\section{Premises and conventions}

A Friedel pair consists of the reflections $\mathbf h$ and $-\mathbf h$, which come from the same lattice planes seen from opposite sides. We derive the difference between their X-ray intensities from five premises and then use it to find the polarity of a nitride film.

\begin{enumerate}
\item The incident beam is a monochromatic plane wave of wavelength $\lambda$. Fields are written as $\exp[i(\omega t-\mathbf k\cdot\mathbf r)]$ with $|\mathbf k|=k=2\pi/\lambda$. Scattering is elastic, and the detector is in the far field.
\item Scattering is kinematic: each atom is driven by the incident wave, and the scattered wave is not scattered again. Refraction is left out.
\item The atoms are independent and spherical. Atom $j$ has a scalar scattering factor $f_j$, measured in units of the amplitude of a free electron. It is fixed by the element, the frequency and the length of the scattering vector, and it may be complex.
\item Thermal displacements are Gaussian with zero mean, and the Bragg amplitude is the thermal average of the scattered amplitude.
\item Absorption along the beam paths is described by one intensity attenuation coefficient $\mu>0$, set by composition and wavelength and independent of direction and polarity.
\end{enumerate}

Positions in the unit cell are given by fractional coordinates $\mathbf x_j$, and a reflection by its three integer indices $\mathbf h=(h_1,h_2,h_3)$. An asterisk denotes the complex conjugate.

\section{The structure factor}

Let $\mathbf k_0$ and $\mathbf k_1$ be the incident and scattered wave vectors. The incident wave reaches an atom at $\mathbf r$ with the phase factor $\exp(-i\mathbf k_0\cdot\mathbf r)$. For a detector at a distance $D$ from the origin, the far-field path from the atom is $D-\mathbf r\cdot\mathbf k_1/k$, which supplies the factor $\exp(-ikD)\exp(i\mathbf k_1\cdot\mathbf r)$. After the common factor $\exp(-ikD)$ is dropped, the atom contributes
\begin{equation}
f_j\exp(i\mathbf Q\cdot\mathbf r),\qquad \mathbf Q=\mathbf k_1-\mathbf k_0 .
\end{equation}

Write $\mathbf r=\mathbf r_j+\mathbf s_j$, where $\mathbf r_j$ is the mean position and $\mathbf s_j$ the thermal displacement. By premise 4, $\mathbf Q\cdot\mathbf s_j$ is a Gaussian variable of zero mean, so its phase factor averages to the Debye--Waller factor
\begin{equation}
T_j=\langle \exp(i\mathbf Q\cdot\mathbf s_j)\rangle
=\exp\left[-\tfrac12\langle(\mathbf Q\cdot\mathbf s_j)^2\rangle\right].
\end{equation}
This factor is real and does not change when $\mathbf Q$ is reversed. We absorb it into the scattering factor and split the product into real and imaginary parts:
\begin{equation}
f_jT_j=a_j+ib_j .
\end{equation}
In the notation $f=f^0+f'+if''$, with the dispersion corrections $f'$ and $f''$, this means $a_j=(f_j^0+f_j')T_j$ and $b_j=f_j''T_j$. By premise 3, $f_j$ is also unchanged when $\mathbf Q$ is reversed. Hence $a_j$ and $b_j$ have the same values for both members of a Friedel pair.

At a Bragg reflection $\mathbf Q$ is a reciprocal lattice vector, and $\mathbf Q\cdot\mathbf r_j=2\pi\,\mathbf h\cdot\mathbf x_j$. Adding the atoms of one cell gives the structure factor
\begin{equation}\label{eq:F}
F(\mathbf h)=\sum_j(a_j+ib_j)\,e^{i\chi_j},\qquad
\chi_j=2\pi\,\mathbf h\cdot\mathbf x_j .
\end{equation}
Reversing $\mathbf h$ reverses each geometric phase $\chi_j$ and leaves the atomic factors as they are:
\begin{equation}\label{eq:Fminus}
F(-\mathbf h)=\sum_j(a_j+ib_j)\,e^{-i\chi_j}.
\end{equation}
The same sum results if $\mathbf h$ is kept and the crystal is inverted, $\mathbf x_j\to-\mathbf x_j$. The structure factor of the inverted crystal is therefore
\begin{equation}\label{eq:inv}
F_{\mathrm{inv}}(\mathbf h)=F(-\mathbf h).
\end{equation}
Measuring one reflection on two domains related by inversion is thus equivalent to measuring a Friedel pair on one domain.

\section{The sign of the imaginary part}

To fix the sign of $b_j$ in our convention, consider an electron of mass $m$ and charge $-e$, bound with resonance frequency $\omega_0$ and damping rate $\gamma>0$. In a field $E_0e^{i\omega t}$ its displacement $\xi$ obeys
\begin{equation}
m\left(\ddot\xi+\gamma\dot\xi+\omega_0^2\xi\right)=-eE_0e^{i\omega t},
\end{equation}
with the steady solution
\begin{equation}
\xi=-\frac{eE_0}{m}\,\frac{e^{i\omega t}}{\omega_0^2-\omega^2+i\gamma\omega}.
\end{equation}
The radiated field is proportional to the acceleration $-\omega^2\xi$. The scattering factor is therefore the ratio of $\xi$ to its value for a free electron, for which $\omega_0=\gamma=0$:
\begin{equation}
f=\frac{\omega^2}{\omega^2-\omega_0^2-i\gamma\omega},\qquad
\operatorname{Im}f=\frac{\gamma\omega^3}{(\omega^2-\omega_0^2)^2+\gamma^2\omega^2}.
\end{equation}
The mean power that the damping takes from the wave is
\begin{equation}
P=\tfrac12 m\gamma\omega^2|\xi|^2=\frac{e^2E_0^2}{2m\omega}\operatorname{Im}f .
\end{equation}
Absorption thus corresponds to a positive imaginary part, and we take $b_j\ge0$ for the atoms.

In the opposite convention, $\exp[i(\mathbf k\cdot\mathbf r-\omega t)]$, both $f_j$ and $e^{i\chi_j}$ are replaced by their conjugates, and $|F|$ is unchanged. Conjugating one of the two without the other turns $|F(\mathbf h)|$ into $|F(-\mathbf h)|$, as comparison with Eq.~\eqref{eq:Fminus} shows. By Eq.~\eqref{eq:inv}, such a mixture of conventions exchanges the two polarities.

\section{From structure factor to integrated intensity}

Take a slab of $L$ layers of unit cells parallel to its surface, with layer spacing $c$. In symmetric reflection both beams make the angle $\theta$ with the surface, and $\mathbf Q$ points along the outward normal. Write its length as $2k\sin\theta=2\pi\zeta/c$. The reflection of order $l$ lies at $\zeta=l$, which is Bragg's law,
\begin{equation}\label{eq:bragg}
2c\sin\theta=l\lambda .
\end{equation}

Layer $n$, counted from zero at the surface, lies at depth $nc$ and has the phase factor $e^{-2\pi i\zeta n}$. The path in and out has length $2nc/\sin\theta$, and the amplitude decays with the coefficient $\mu/2$. The amplitude from layer $n$ is therefore reduced by $\tau^n$, where $\tau=\exp(-\mu c/\sin\theta)$.

As further premises, we leave out attenuation within one cell and hold $F$, $\tau$ and the instrumental factors at their Bragg values across the peak. The peak shape is then the squared modulus of the sum over layers. When it is integrated over one period in $\zeta$, each cross term between different layers integrates to zero, and a geometric series remains:
\begin{equation}
\int_{l-1/2}^{l+1/2}\left|\sum_{n=0}^{L-1}\tau^ne^{-2\pi i\zeta n}\right|^2d\zeta
=\sum_{n=0}^{L-1}\tau^{2n}=\frac{1-\tau^{2L}}{1-\tau^2}.
\end{equation}
The integrated intensity is
\begin{equation}
I(\mathbf h)=K\,\frac{1-\tau^{2L}}{1-\tau^2}\,|F(\mathbf h)|^2 .
\end{equation}
Here $K$ collects the incident flux, the illuminated area, the cell dimensions, the polarization factor and the conversion from $\zeta$ to scan angle. None of these contains the atomic coordinates.

The reflection $-\mathbf h$, measured on the slab turned over or on its inverted copy, has the same $\theta$ and, by premise 5, the same $\tau$. For equal thickness and equal illumination the prefactors cancel:
\begin{equation}\label{eq:ratio}
\frac{I(\mathbf h)}{I(-\mathbf h)}=\frac{|F(\mathbf h)|^2}{|F(-\mathbf h)|^2}.
\end{equation}
Attenuation along the paths weakens both members of the pair by the same factor, so a difference between them has to come from the structure factor.

\section{Friedel's law}

Suppose that all scattering factors are real, $b_j=0$. Conjugating Eq.~\eqref{eq:F} then reverses the phases and leaves the coefficients unchanged, which reproduces Eq.~\eqref{eq:Fminus}:
\begin{equation}\label{eq:friedel}
F(-\mathbf h)=\sum_ja_je^{-i\chi_j}=F(\mathbf h)^*,\qquad
I(-\mathbf h)=I(\mathbf h).
\end{equation}
This is Friedel's law. No symmetry of the crystal was used, so the set of intensities has a centre of symmetry even when the crystal has none. By Eq.~\eqref{eq:inv}, a crystal with real scattering factors and its inverted copy give identical kinematic intensities. The correction $f'$ is part of $a_j$ and leaves the law intact.

\section{The Bijvoet difference}

For complex scattering factors, build one structure factor from the real parts and one from the imaginary parts:
\begin{equation}\label{eq:FrFi}
F_r=\sum_ja_je^{i\chi_j}=|F_r|e^{i\phi_r},\qquad
F_i=\sum_jb_je^{i\chi_j}=|F_i|e^{i\phi_i}.
\end{equation}
Both are complex numbers, evaluated at $\mathbf h$; the subscripts refer to the parts of $f_j$ and not to the parts of $F$. Each sum has real coefficients, so each goes into its conjugate when $\mathbf h$ is reversed, as in Eq.~\eqref{eq:friedel}. The factor $i$ in front of $b_j$ is not reversed, and so
\begin{equation}
F(\mathbf h)=F_r+iF_i,\qquad F(-\mathbf h)=F_r^*+iF_i^* .
\end{equation}

Multiply each expression by its conjugate. With the abbreviation $Z=F_rF_i^*$ and the identity $Z-Z^*=2i\operatorname{Im}Z$,
\begin{equation}
\begin{aligned}
|F(\mathbf h)|^2&=(F_r+iF_i)(F_r^*-iF_i^*)\\
&=|F_r|^2+|F_i|^2-i(Z-Z^*)\\
&=|F_r|^2+|F_i|^2+2\operatorname{Im}Z,
\end{aligned}
\end{equation}
and
\begin{equation}
\begin{aligned}
|F(-\mathbf h)|^2&=(F_r^*+iF_i^*)(F_r-iF_i)\\
&=|F_r|^2+|F_i|^2+i(Z-Z^*)\\
&=|F_r|^2+|F_i|^2-2\operatorname{Im}Z .
\end{aligned}
\end{equation}
The squared terms are common to both, and the interference term changes sign. Since $Z=|F_r||F_i|e^{i(\phi_r-\phi_i)}$, subtraction gives the Bijvoet difference
\begin{equation}\label{eq:bijvoet}
\Delta\equiv|F(\mathbf h)|^2-|F(-\mathbf h)|^2
=4\operatorname{Im}(F_rF_i^*)
=4|F_r||F_i|\sin(\phi_r-\phi_i).
\end{equation}
A shift of the cell origin multiplies $F_r$ and $F_i$ by the same phase factor, so $\Delta$ is independent of the origin.

By Eq.~\eqref{eq:ratio}, the instrumental scale drops out of the asymmetry
\begin{equation}\label{eq:asym}
\mathcal A\equiv\frac{I(\mathbf h)-I(-\mathbf h)}{I(\mathbf h)+I(-\mathbf h)}
=\frac{2|F_r||F_i|\sin(\phi_r-\phi_i)}{|F_r|^2+|F_i|^2}.
\end{equation}
With $\rho=|F_i|/|F_r|$, its magnitude is at most $2\rho/(1+\rho^2)$. This bound is reached when $F_r$ and $F_i$ are a quarter turn apart in phase.

To see which atoms produce the difference, insert the sums of Eq.~\eqref{eq:FrFi} into Eq.~\eqref{eq:bijvoet}:
\begin{equation}
\Delta=4\sum_{j}\sum_{p}a_jb_p\sin(\chi_j-\chi_p).
\end{equation}
The terms with $j=p$ are zero. The terms $(j,p)$ and $(p,j)$ have opposite sines and combine to
\begin{equation}\label{eq:pairs}
\Delta=4\sum_{j<p}(a_jb_p-a_pb_j)\sin(\chi_j-\chi_p).
\end{equation}
A pair of atoms contributes when two conditions hold together. The atoms must differ in the ratio of imaginary to real part, and their geometric phases must differ by something other than a multiple of $\pi$.

\section{Two cases in which the difference vanishes}

\subsection*{Crystals of one element}

If all atoms belong to one element, premise 3 gives them the same $f$. Then $a_j=T_j\operatorname{Re}f$ and $b_j=T_j\operatorname{Im}f$, and each bracket in Eq.~\eqref{eq:pairs} is zero, even if the Debye--Waller factors differ between sites. Equivalently, $f$ can be taken out of the sum:
\begin{equation}
F(\mathbf h)=fG,\qquad F(-\mathbf h)=fG^*,\qquad G=\sum_jT_je^{i\chi_j}.
\end{equation}
The two moduli are equal for any arrangement of the spherical atoms and any strength of absorption.

\subsection*{Centric reflections}

Let $\mathbf x\to W\mathbf x+\mathbf w$ be a symmetry operation of the crystal, with point operation $W$ and translation $\mathbf w$. It carries each atom onto an atom of the same element, so the structure factor can equally be summed over the image positions. The phase of an image atom is
\begin{equation}
2\pi\,\mathbf h\cdot(W\mathbf x_j+\mathbf w)
=2\pi\,(W^{\mathsf T}\mathbf h)\cdot\mathbf x_j+2\pi\,\mathbf h\cdot\mathbf w .
\end{equation}
The operation preserves lengths and carries the thermal displacements along with the atom. The image therefore has at $\mathbf h$ the factor $f_jT_j$ that the original has at $W^{\mathsf T}\mathbf h$. Summing over the cell gives
\begin{equation}
F(\mathbf h)=e^{2\pi i\,\mathbf h\cdot\mathbf w}\,F(W^{\mathsf T}\mathbf h).
\end{equation}

A reflection is called centric if some operation of the crystal satisfies $W^{\mathsf T}\mathbf h=-\mathbf h$. In that case $F(\mathbf h)$ and $F(-\mathbf h)$ differ by a factor of unit modulus, and $\Delta=0$ for any complex $f_j$. This covers all reflections of a centrosymmetric crystal. It also covers reflections whose scattering vector is perpendicular to a twofold axis or to a mirror plane. A centric reflection therefore cannot distinguish a crystal from its inverted copy.

\section{Zinc blende}

Place four atoms A on the face-centred cubic sites $(0,0,0)$, $(0,\tfrac12,\tfrac12)$, $(\tfrac12,0,\tfrac12)$ and $(\tfrac12,\tfrac12,0)$. Place four atoms B on the same sites shifted by $(\tfrac14,\tfrac14,\tfrac14)$. The face-centring sum equals 4 when the indices are all even or all odd, and zero otherwise. For the allowed reflections, with $s=h_1+h_2+h_3$,
\begin{equation}
F(\mathbf h)=4\left[(a_A+ib_A)+(a_B+ib_B)\,e^{i\pi s/2}\right].
\end{equation}
For 111 the phase factor is $e^{3\pi i/2}=-i$, so $F_r=4(a_A-ia_B)$ and $F_i=4(b_A-ib_B)$. Equation~\eqref{eq:bijvoet} gives
\begin{equation}
\Delta_{111}=64\operatorname{Im}\left[(a_A-ia_B)(b_A+ib_B)\right]
=64\,(a_Ab_B-b_Aa_B).
\end{equation}

For a general allowed reflection, Eq.~\eqref{eq:pairs} contains 16 equal A--B terms, each with the phase difference $-\pi s/2$ up to multiples of $2\pi$. Thus
\begin{equation}
\Delta=-64\,(a_Ab_B-b_Aa_B)\sin\frac{\pi s}{2}.
\end{equation}
The difference vanishes for even indices, such as 222. Exchanging A and B reverses its sign, so the sign is tied to the choice of the species at $(\tfrac14,\tfrac14,\tfrac14)$. Making A and B identical gives the diamond structure and $\Delta=0$, in agreement with the result for one element.

\section{Domain polarity of a wurtzite film}

Consider a wurtzite nitride MN with a metal M and its $c$ axis along the surface normal. The metal atoms lie at $(\tfrac13,\tfrac23,0)$ and $(\tfrac23,\tfrac13,\tfrac12)$. The nitrogen atoms lie at the same positions shifted by $(0,0,u)$, with $0<u<\tfrac12$. We call a domain metal-polar when this shift, from M to N, points out of the surface, and we call its inverted copy nitrogen-polar.

The reflection $000l$ in hexagonal four-index notation has $\mathbf h=(0,0,l)$. The two metal atoms are equivalent by symmetry, as are the two nitrogen atoms, so Eq.~\eqref{eq:F} gives for the metal-polar domain
\begin{equation}
F(000l)=\left(1+e^{i\pi l}\right)
\left[(a_M+ib_M)+(a_N+ib_N)\,e^{i\psi}\right],\qquad \psi=2\pi lu .
\end{equation}
Odd orders are absent. For even orders,
\begin{equation}\label{eq:wFrFi}
F_r=2\left(a_M+a_Ne^{i\psi}\right),\qquad
F_i=2\left(b_M+b_Ne^{i\psi}\right).
\end{equation}

Let the subscripts $+$ and $-$ denote the metal-polar and nitrogen-polar domains. By Eq.~\eqref{eq:inv}, $F_-$ follows from $F_+$ on reversing $\psi$. Expanding the squared moduli gives
\begin{equation}\label{eq:wI}
\begin{aligned}
|F_\pm|^2=4\big[&a_M^2+b_M^2+a_N^2+b_N^2+2(a_Ma_N+b_Mb_N)\cos\psi\\
&\pm2(a_Nb_M-a_Mb_N)\sin\psi\big],
\end{aligned}
\end{equation}
and therefore
\begin{equation}\label{eq:wD}
\Delta_{000l}=16\,(a_Nb_M-a_Mb_N)\sin(2\pi lu).
\end{equation}
The term $a_Nb_M$ is the interference of the real part of the nitrogen amplitude with the absorptive part of the metal amplitude. One absorbing species is thus enough to produce a difference. For $u=\tfrac38$ the sine equals $-1$, $0$ and $+1$ at $l=2$, $4$ and $6$, so the brighter polarity depends on the order of the reflection.

Suppose next that the beam covers both kinds of domain, that each domain runs through the full film thickness, and that their intensities add without interference. If $\eta$ is the nitrogen-polar area fraction, the intensity is $I=(1-\eta)I_++\eta I_-$. From Eq.~\eqref{eq:asym}, $I_-/I_+=(1-\mathcal A)/(1+\mathcal A)$. For $\mathcal A\ne0$ we can solve for the fraction:
\begin{equation}\label{eq:eta}
\eta=\frac{1+\mathcal A}{2\mathcal A}\left(1-\frac{I}{I_+}\right).
\end{equation}

To find the exposure needed to tell two pure domains apart, take independent Poisson counts with means $n_+$ and $n_-$, equal exposures and no background. With $n_t=n_++n_-$, the asymmetry is $(n_+-n_-)/n_t$. Its derivatives with respect to $n_+$ and $n_-$ are $2n_-/n_t^2$ and $-2n_+/n_t^2$. Each count has a variance equal to its mean, so first-order error propagation gives
\begin{equation}
\sigma_{\mathcal A}^2=\frac{4n_-^2n_++4n_+^2n_-}{n_t^4}
=\frac{4n_+n_-}{n_t^3}=\frac{1-\mathcal A^2}{n_t}.
\end{equation}
The asymmetry equals $z$ standard deviations when the total count is
\begin{equation}\label{eq:counts}
n_t=z^2\,\frac{1-\mathcal A^2}{\mathcal A^2}.
\end{equation}

\section{Numerical illustration: polarity from the sixth-order reflection}

Take a model wurtzite nitride film with the assumed structural parameters $c=0.52$~nm and $u=0.38$, measured at a wavelength of 0.1~nm. For the reflection of order $l=6$, assume the scattering factors $a_M=12$, $b_M=3$, $a_N=2$ and $b_N=0.02$, with the Debye--Waller factors included. The results that follow belong to this model.

Equation~\eqref{eq:bragg} puts the reflection at $\theta=35.2^\circ$ for both polarities, so the peak position does not separate them. The geometric phase has $\sin\psi=0.982$ and $\cos\psi=-0.187$. Equation~\eqref{eq:wFrFi} then gives
\begin{equation}
\begin{aligned}
|F_r|&=23.58, & \phi_r&=9.59^\circ,\\
|F_i|&=5.993, & \phi_i&=0.38^\circ .
\end{aligned}
\end{equation}
With these values Eq.~\eqref{eq:bijvoet} yields $\Delta=90.5$, and the closed form of Eq.~\eqref{eq:wD} gives the same value, $90.5$. The separate squared structure factors follow from Eq.~\eqref{eq:wI}:
\begin{equation}
|F_+|^2=637.2,\qquad |F_-|^2=546.7,\qquad
\frac{I_+}{I_-}=1.166.
\end{equation}
If $b_M$ and $b_N$ are set to zero, both squared structure factors become $|F_r|^2=556.0$, and Friedel's law is recovered.

The asymmetry is $\mathcal A=7.65\,\%$. It is the product of the bound $2\rho/(1+\rho^2)=0.477$, for $\rho=0.254$, and the phase factor $\sin(\phi_r-\phi_i)=0.160$. By Eq.~\eqref{eq:counts}, it reaches 5 standard deviations at a total of 4250 counts from the two domains together.

Since $\Delta>0$, the domain that is brighter in this reflection is the metal-polar one. For the assumed scattering factors, $a_Nb_M-a_Mb_N=5.76$ is positive, so this assignment holds throughout the interval $\tfrac13<u<\tfrac5{12}$, in which $\sin(12\pi u)$ is positive.

The plot below shows $|F_+|^2$ and $|F_-|^2$ from Eq.~\eqref{eq:wI} as functions of $u$ for $l=6$, with the assumed scattering factors held fixed. The two curves cross at $u=\tfrac13$ and $u=\tfrac5{12}$: the metal-polar domain is the brighter one between the crossings, where the model film with $u=0.38$ lies, and the nitrogen-polar domain is the brighter one just outside them. With $b_M=b_N=0$ both polarities fall on the single curve $|F_r|^2$, as Friedel's law requires.

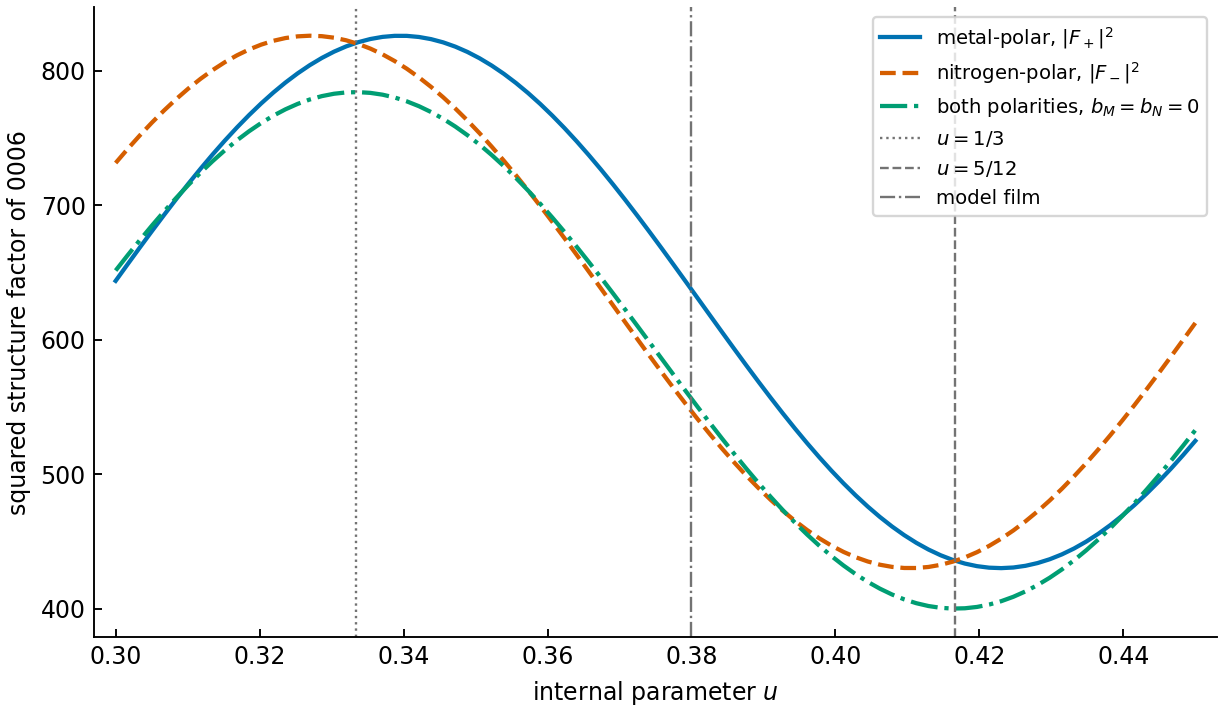

Finally, suppose that a region of the film gives 0.96 times the sixth-order intensity of a purely metal-polar region of equal thickness under equal illumination. A purely nitrogen-polar region would give 0.858 times that intensity. By Eq.~\eqref{eq:eta}, the nitrogen-polar domains occupy a fraction $\eta=0.28$ of the illuminated area.